\section*{Coherent population trapping in a $\Lambda$ system}

Two optical fields that drive two ground levels to a common excited level leave one superposition of the ground levels uncoupled from the light. Decay of the excited level fills this dark state, and the fluorescence shows a dip when the difference of the two optical frequencies matches the ground-level splitting. On this page we construct the dark state, solve for the steady state, and show that, at zero mean optical detuning and below optical saturation, for a lifetime-limited line and a scan narrow compared with that line, the dip is a Lorentzian whose width and depth follow from the rates of the model.

\subsection*{1. Premises and conventions}

All frequencies are angular frequencies, and $\rho_{jk}=\langle j|\rho|k\rangle$ denotes an element of the density matrix.

\begin{enumerate}
\item The system has two ground levels $|1\rangle$, $|2\rangle$ and one excited level $|e\rangle$, with energies $\hbar\omega_1$, $\hbar\omega_2$, $\hbar\omega_e$. It is closed: $\rho_{11}+\rho_{22}+\rho_{ee}=1$.
\item Two classical monochromatic fields of frequencies $\nu_1$, $\nu_2$ act on it. Field $j$ couples $|j\rangle$ to $|e\rangle$ through the term $\hbar\Omega_j\cos(\nu_j t)\,(|e\rangle\langle j|+|j\rangle\langle e|)$ and does not act on the other ground level. The Rabi frequency $\Omega_j$ is proportional to the field amplitude. Constant phases are absorbed in $|1\rangle$ and $|2\rangle$, so that $\Omega_1,\Omega_2>0$. We make the rotating-wave approximation.
\item Relaxation is Markovian. The excited population decays at the rate $\Gamma>0$, a fraction $b_j$ of it into $|j\rangle$, with $b_1+b_2=1$. The two decay channels are independent and create no ground-state coherence.
\item Fluctuations of the ground splitting, which shift $|1\rangle$ and $|2\rangle$ oppositely, damp $\rho_{12}$ at the rate $\gamma_{12}\ge 0$. There is no direct population transfer between the ground levels, no further optical dephasing and no distribution of transition frequencies.
\item The signal is the steady-state fluorescence, taken proportional to $\Gamma\rho_{ee}$.
\end{enumerate}

We define the one-photon detunings $\Delta_j$, the two-photon detuning $\delta$ and the total Rabi frequency $\Omega$ by
\begin{equation}
\Delta_j=\nu_j-(\omega_e-\omega_j),\qquad
\delta=\Delta_1-\Delta_2=(\nu_1-\nu_2)-(\omega_2-\omega_1),\qquad
\Omega^2=\Omega_1^2+\Omega_2^2 .
\end{equation}
Two-photon resonance means $\delta=0$.

\subsection*{2. Equations of motion}

To remove the optical oscillations, write the amplitude of $|e\rangle$ as $a_e e^{-i\omega_e t}$ and that of $|j\rangle$ as $a_j e^{-i(\omega_e-\nu_j)t}$. In the Schr\"odinger equation for the new amplitudes, level $j$ has the frequency $\omega_j-\omega_e+\nu_j=\Delta_j$ and the excited level has frequency zero. The coupling becomes $\Omega_j\cos(\nu_j t)\,e^{\pm i\nu_j t}=\tfrac12\Omega_j(1+e^{\pm 2i\nu_j t})$. The rotating-wave approximation drops the term at $2\nu_j$ and leaves
\begin{equation}
\frac{H}{\hbar}=\Delta_1|1\rangle\langle 1|+\Delta_2|2\rangle\langle 2|
+\frac12\sum_{j=1}^{2}\Omega_j\bigl(|e\rangle\langle j|+|j\rangle\langle e|\bigr).
\label{eq:H}
\end{equation}

With $\mathcal{D}[L]\rho=L\rho L^\dagger-\tfrac12(L^\dagger L\rho+\rho L^\dagger L)$, premises 3 and 4 are expressed by the Lindblad equation
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]
+\Gamma\sum_{j=1}^{2}b_j\,\mathcal{D}\bigl[|j\rangle\langle e|\bigr]\rho
+\frac{\gamma_{12}}{2}\,\mathcal{D}\bigl[|1\rangle\langle 1|-|2\rangle\langle 2|\bigr]\rho .
\label{eq:master}
\end{equation}
The decay terms damp each optical coherence $\rho_{ej}$ at the rate $\Gamma/2$. For a diagonal $L$ with real entries $l_j$, the term $\mathcal{D}[L]$ damps $\rho_{jk}$ at the rate $(l_j-l_k)^2/2$. The last term of Eq.~\eqref{eq:master} therefore damps $\rho_{12}$ at the rate $\gamma_{12}$, as required, and $\rho_{ej}$ at the rate $\gamma_{12}/4$. The total damping rate of the optical coherences is
\begin{equation}
\gamma=\frac{\Gamma}{2}+\frac{\gamma_{12}}{4}.
\end{equation}
For $\gamma_{12}\ll\Gamma$ this tends to $\Gamma/2$, which is what we mean by a lifetime-limited line.

Taking matrix elements of Eq.~\eqref{eq:master} gives the optical Bloch equations
\begin{align}
\dot\rho_{e1}&=-(\gamma-i\Delta_1)\rho_{e1}-\frac{i}{2}\bigl[\Omega_1(\rho_{11}-\rho_{ee})+\Omega_2\rho_{21}\bigr],\label{eq:e1}\\
\dot\rho_{e2}&=-(\gamma-i\Delta_2)\rho_{e2}-\frac{i}{2}\bigl[\Omega_2(\rho_{22}-\rho_{ee})+\Omega_1\rho_{12}\bigr],\label{eq:e2}\\
\dot\rho_{12}&=-(\gamma_{12}+i\delta)\rho_{12}-\frac{i}{2}\bigl(\Omega_1\rho_{e2}-\Omega_2\rho_{1e}\bigr),\label{eq:12}\\
\dot\rho_{jj}&=\Omega_j\,\mathrm{Im}\,\rho_{ej}+b_j\Gamma\rho_{ee},\qquad j=1,2.\label{eq:jj}
\end{align}
The remaining elements follow from $\rho_{kj}=\rho_{jk}^*$ and from the unit trace.

\subsection*{3. The dark state}

Introduce the orthonormal ground-state combinations
\begin{equation}
|D\rangle=\frac{\Omega_2|1\rangle-\Omega_1|2\rangle}{\sqrt{\Omega_1^2+\Omega_2^2}},\qquad
|B\rangle=\frac{\Omega_1|1\rangle+\Omega_2|2\rangle}{\sqrt{\Omega_1^2+\Omega_2^2}} .
\label{eq:dark}
\end{equation}
From Eq.~\eqref{eq:H},
\begin{equation}
\langle e|H|D\rangle=\frac{\hbar(\Omega_1\Omega_2-\Omega_2\Omega_1)}{2\Omega}=0,\qquad
\langle e|H|B\rangle=\frac{\hbar\Omega}{2},\qquad
\langle B|H|D\rangle=\hbar\delta\,\frac{\Omega_1\Omega_2}{\Omega^2}.
\end{equation}
The two excitation amplitudes of the dark state $|D\rangle$ cancel, and the bright state $|B\rangle$ carries the whole optical coupling. A two-photon detuning mixes the two states. At $\delta=0$, where $\Delta_1=\Delta_2=\Delta$, the mixing vanishes and $H|D\rangle=\hbar\Delta|D\rangle$.

Now let $\delta=0$ and $\gamma_{12}=0$. The projector $|D\rangle\langle D|$ commutes with $H$, and the decay terms vanish on it because it has no excited component. It is therefore a steady state. To see that there is no other, take the expectation value of Eq.~\eqref{eq:master} in $|D\rangle$. The commutator drops out because $|D\rangle$ is an eigenstate, and each decay channel contributes $b_j\Gamma\rho_{ee}|\langle D|j\rangle|^2$:
\begin{equation}
\dot\rho_{DD}=q\,\Gamma\rho_{ee},\qquad
q=\frac{b_1\Omega_2^2+b_2\Omega_1^2}{\Omega^2}>0 .
\end{equation}
The dark population grows as long as the excited level is occupied, so a steady state must have $\rho_{ee}=0$. Positivity of the density matrix, $|\rho_{ej}|^2\le\rho_{ee}\rho_{jj}$, then forces $\rho_{e1}=\rho_{e2}=0$. Equations~\eqref{eq:e1} and \eqref{eq:e2} reduce to $\langle B|\rho|1\rangle=\langle B|\rho|2\rangle=0$, which gives $\rho_{BB}=0$. All population is thus in $|D\rangle$, and the fluorescence vanishes although both fields are on. This is coherent population trapping.

\subsection*{4. Steady state on the resonant line}

We now allow $\delta\ne0$ and $\gamma_{12}>0$, and add one premise: the mean optical detuning is zero, so that the scan is $\Delta_1=\delta/2$, $\Delta_2=-\delta/2$. Define
\begin{equation}
g=\gamma+\frac{i\delta}{2},\qquad z=\gamma_{12}+i\delta,\qquad n_j=\rho_{jj}-\rho_{ee}.
\end{equation}
The unit trace gives $n_1+n_2=1-3\rho_{ee}$. We set all time derivatives to zero and eliminate the unknowns in three steps.

\paragraph{Optical coherences.} The complex conjugate of Eq.~\eqref{eq:e1} contains $\gamma+i\Delta_1$, and Eq.~\eqref{eq:e2} contains $\gamma-i\Delta_2$. For this scan both equal $g$, so
\begin{equation}
\rho_{1e}=\frac{i}{2g}\bigl(\Omega_1n_1+\Omega_2\rho_{12}\bigr),\qquad
\rho_{e2}=-\frac{i}{2g}\bigl(\Omega_2n_2+\Omega_1\rho_{12}\bigr).
\label{eq:opt}
\end{equation}

\paragraph{Ground-state coherence.} Inserting these into Eq.~\eqref{eq:12} gives
\begin{equation}
\Bigl(z+\frac{\Omega^2}{4g}\Bigr)\rho_{12}=-\frac{\Omega_1\Omega_2}{4g}\,(n_1+n_2).
\end{equation}
The fields drive the coherence through the right-hand side, and they add the real part of $\Omega^2/4g$ to its damping. The populations enter through their sum, so that
\begin{equation}
\rho_{12}=-\frac{\Omega_1\Omega_2\,(1-3\rho_{ee})}{4gz+\Omega^2}.
\label{eq:coh}
\end{equation}

\paragraph{Populations.} Equation~\eqref{eq:jj} balances excitation out of each ground level against decay into it. With Eq.~\eqref{eq:opt} and $\mathrm{Im}\,\rho_{e1}=-\mathrm{Im}\,\rho_{1e}$ the two balances read
\begin{equation}
b_1\Gamma\rho_{ee}=\frac{\Omega_1}{2}\,\mathrm{Re}\,\frac{\Omega_1n_1+\Omega_2\rho_{12}}{g},\qquad
b_2\Gamma\rho_{ee}=\frac{\Omega_2}{2}\,\mathrm{Re}\,\frac{\Omega_2n_2+\Omega_1\rho_{12}}{g}.
\label{eq:bal}
\end{equation}
Multiply the first by $2/\Omega_1^2$ and the second by $2/\Omega_2^2$, and add them. Again the sum $n_1+n_2$ appears, and Eq.~\eqref{eq:coh} removes $\rho_{12}$:
\begin{align}
2\Gamma\Bigl(\frac{b_1}{\Omega_1^2}+\frac{b_2}{\Omega_2^2}\Bigr)\rho_{ee}
&=\mathrm{Re}\,\frac1g\Bigl(n_1+n_2+\frac{\Omega^2}{\Omega_1\Omega_2}\rho_{12}\Bigr)\nonumber\\
&=(1-3\rho_{ee})\,\mathrm{Re}\,\frac{4z}{4gz+\Omega^2}.
\end{align}
This is a linear equation for $\rho_{ee}$. In terms of
\begin{equation}
\rho_0=\frac{\Omega_1^2\Omega_2^2}{\Gamma^2\,(b_1\Omega_2^2+b_2\Omega_1^2)},\qquad
G=\frac{2\Gamma z}{4gz+\Omega^2},
\label{eq:defs}
\end{equation}
it reads $\rho_{ee}=\rho_0(1-3\rho_{ee})\,\mathrm{Re}\,G$, with the solution
\begin{equation}
\rho_{ee}=\frac{\rho_0\,\mathrm{Re}\,G}{1+3\rho_0\,\mathrm{Re}\,G}.
\label{eq:full}
\end{equation}
No expansion in the field strength has been made up to this point.

The trapped fraction at the centre of the line follows from the same balances. At $\delta=0$ we have $g=\gamma$, and the plain sum of the two equations~\eqref{eq:bal} is $\Gamma\rho_{ee}=\Omega^2(\rho_{BB}-\rho_{ee})/2\gamma$. Together with $\rho_{DD}=1-\rho_{BB}-\rho_{ee}$ this gives
\begin{equation}
\rho_{DD}=1-2\Bigl(1+\frac{\gamma\Gamma}{\Omega^2}\Bigr)\rho_{ee}\qquad(\delta=0).
\label{eq:DD}
\end{equation}
For $\gamma_{12}=0$ we have $z=0$ at the centre, hence $G=0$, $\rho_{ee}=0$ and $\rho_{DD}=1$, in agreement with Section 3.

\subsection*{5. The Lorentzian dip below saturation}

We now take the fields below optical saturation, the line lifetime-limited, and the scan narrow compared with the optical line:
\begin{equation}
\Omega^2\ll\Gamma^2,\qquad \gamma_{12}\ll\Gamma,\qquad |\delta|\ll\Gamma .
\label{eq:cond}
\end{equation}
Since $b_1/\Omega_1^2+b_2/\Omega_2^2\ge1/\Omega^2$, we have $\rho_0\le\Omega^2/\Gamma^2$. The first condition thus lets us replace the denominator of Eq.~\eqref{eq:full} by one. The other two let us replace $g$ by $\Gamma/2$. Section 6 bounds the error of both replacements. The function $G$ becomes
\begin{equation}
G_0=\frac{z}{z+\gamma_p}=1-\frac{\gamma_p}{\gamma_{12}+\gamma_p+i\delta},\qquad
\gamma_p=\frac{\Omega^2}{2\Gamma},
\end{equation}
where $\gamma_p$ is the damping that the light adds to the ground-state coherence. Writing $S=\mathrm{Re}\,G_0$, we obtain the line shape
\begin{equation}
\rho_{ee}\simeq\rho_0\,S(\delta),\qquad
S(\delta)=1-C\,\frac{w^2}{w^2+\delta^2},
\label{eq:lor}
\end{equation}
with
\begin{equation}
\boxed{\;w=\gamma_{12}+\frac{\Omega_1^2+\Omega_2^2}{2\Gamma}\;},\qquad
C=\frac{\gamma_p}{\gamma_{12}+\gamma_p}.
\label{eq:width}
\end{equation}
The fluorescence has a Lorentzian dip centred at two-photon resonance. Its background, reached for $w\ll|\delta|\ll\Gamma$, is set by $\rho_0$, and its fractional depth is the contrast $C$. At $\delta=\pm w$ the depth has fallen to one half, so $w$ is the half width at half depth in angular frequency. The full width in ordinary frequency is $w/\pi$.

Three consequences follow from Eq.~\eqref{eq:width}.
\begin{itemize}
\item The branching fractions and the ratio $\Omega_1/\Omega_2$ enter the background $\rho_0$, but at given $\Omega$ they affect neither $w$ nor $C$.
\item The half width is linear in $\Omega^2$, and hence in the light intensity at a fixed ratio of the two fields. Its intercept at zero intensity is $\gamma_{12}$. The same rate follows from a single line shape through $\gamma_{12}=w(1-C)$.
\item The contrast reaches one half at $\Omega^2=2\Gamma\gamma_{12}$. There $\Omega^2/\Gamma^2=2\gamma_{12}/\Gamma\ll1$, so a deep dip forms while the optical transition is still unsaturated.
\end{itemize}

\subsection*{6. Bound on the error of the Lorentzian}

For $z\ne0$ put $X=\Omega^2/4z$, whose real part is non-negative because $\gamma_{12}\ge0$. Then
\begin{equation}
G=\frac{\Gamma/2}{g+X},\qquad G_0=\frac{\Gamma/2}{\Gamma/2+X}.
\end{equation}
Both denominators have a real part of at least $\Gamma/2$. It follows that $0\le\mathrm{Re}\,G\le1$ and that
\begin{equation}
|G-G_0|=\frac{(\Gamma/2)\,|g-\Gamma/2|}{|g+X|\,|\Gamma/2+X|}
\le\frac{\sqrt{\delta^2+\gamma_{12}^2/4}}{\Gamma}.
\end{equation}
For $z=0$ both functions vanish and these inequalities hold as well. Because $\mathrm{Re}\,G$ lies between zero and one, dropping the denominator of Eq.~\eqref{eq:full} changes $\rho_{ee}/\rho_0$ by at most $3\rho_0$. The triangle inequality combines the two errors into
\begin{equation}
\Bigl|\frac{\rho_{ee}}{\rho_0}-S(\delta)\Bigr|\le
3\rho_0+\frac{\sqrt{\delta^2+\gamma_{12}^2/4}}{\Gamma}.
\label{eq:bound}
\end{equation}
Each term on the right is small under the conditions~\eqref{eq:cond}. If $\Omega^2/\Gamma^2$, $\gamma_{12}/\Gamma$ and $\delta/\Gamma$ go to zero in fixed proportion, the bound goes to zero while $C$ and $\delta/w$ stay constant, and the line shape converges to Eq.~\eqref{eq:lor}.

\subsection*{7. Illustration: a model of Pr$^{3+}$ in Y$_2$SiO$_5$}

We model a Pr$^{3+}$ ion in Y$_2$SiO$_5$ by two ground hyperfine levels and one hyperfine level of an optically excited state, treated as a closed system that obeys the premises above. All parameters are assumed round values, so the results belong to the model and are not properties of the crystal. We assume a hyperfine splitting $(\omega_2-\omega_1)/2\pi$ of 10 MHz, a decay rate $\Gamma/2\pi$ of 1000 Hz, a dephasing rate $\gamma_{12}/2\pi$ of 2 Hz and a branching fraction $b_1$ of 0.6. The assumed Rabi frequencies $\Omega_1/2\pi$ and $\Omega_2/2\pi$ are 60 Hz and 80 Hz.

The small parameters of Eq.~\eqref{eq:cond} are then $\Omega^2/\Gamma^2$ = 1.0\,\% and $\gamma_{12}/\Gamma$ = 0.20\,\%. The dip is centred where the two optical frequencies differ by 10 MHz, and the dark state is
\begin{equation}
|D\rangle=0.80\,|1\rangle-0.60\,|2\rangle .
\end{equation}
The light contributes $\gamma_p/2\pi$ = 5.0 Hz to the half width. Equation~\eqref{eq:width} gives $w/2\pi$ = 7.0 Hz, a full width of 14 Hz, and a contrast of 71.4\,\%. The background excited population $\rho_0$ is 0.436\,\%. The decay rate $\Gamma\rho_{ee}$ per ion thus falls from 27.4 s$^{-1}$ on the background to 7.83 s$^{-1}$ at the centre of the Lorentzian. By Eqs.~\eqref{eq:full} and \eqref{eq:DD}, the dark state holds 87.3\,\% of the population at the centre.

The table compares the Lorentzian with the full steady state.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\delta/w$ & $\delta/2\pi$ (Hz) & $S$, Eq.~\eqref{eq:lor} & $\rho_{ee}/\rho_0$, Eq.~\eqref{eq:full} & Bound, Eq.~\eqref{eq:bound}\\
\hline
0 & 0 & 0.286 & 0.285 & 0.014\\
1 & 7.0 & 0.643 & 0.640 & 0.020\\
2 & 14.0 & 0.857 & 0.854 & 0.027\\
4 & 28.0 & 0.958 & 0.953 & 0.041\\
\hline
\end{tabular}
\end{center}

At each of these detunings the difference lies within the bound, and the Lorentzian of half width $w$ reproduces the full steady state of the model to better than one per cent.

The dip grows both deeper and wider with the light intensity, its contrast rising from 38\,\% to 91\,\% between the weakest and the strongest fields in the figure. The curves show $\rho_{ee}/\rho_0$ from Eq.~\eqref{eq:full} and the Lorentzian $S$ against $\delta/2\pi$ for $\Omega/2\pi$ = 50, 100 and 200 Hz, with $\Omega_1/\Omega_2$, $\Gamma$, $\gamma_{12}$ and $b_1$ held at the values above. In all three cases the Lorentzian follows the full steady state closely and lies slightly above it in the wings.

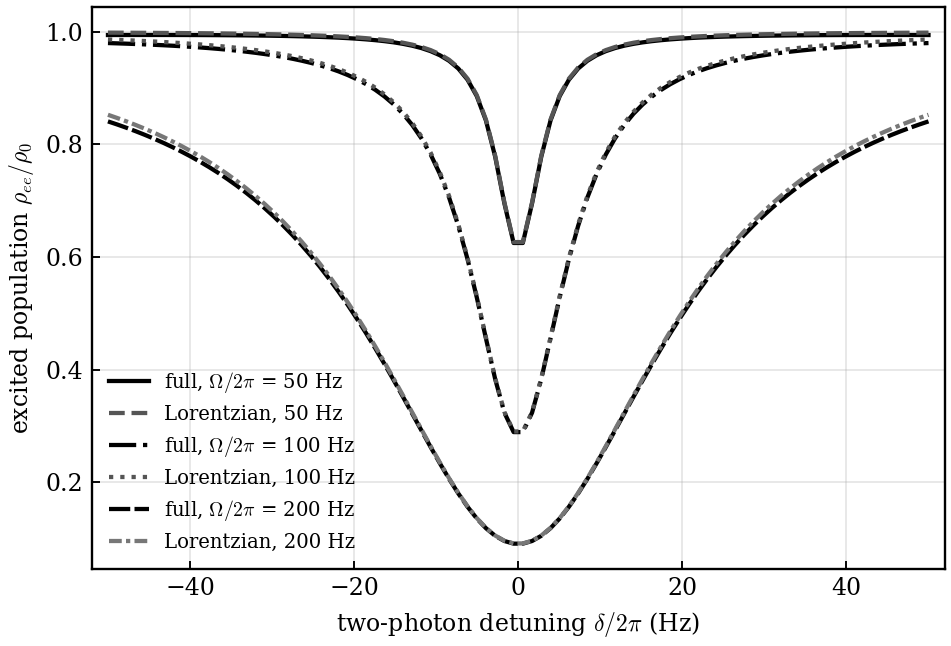

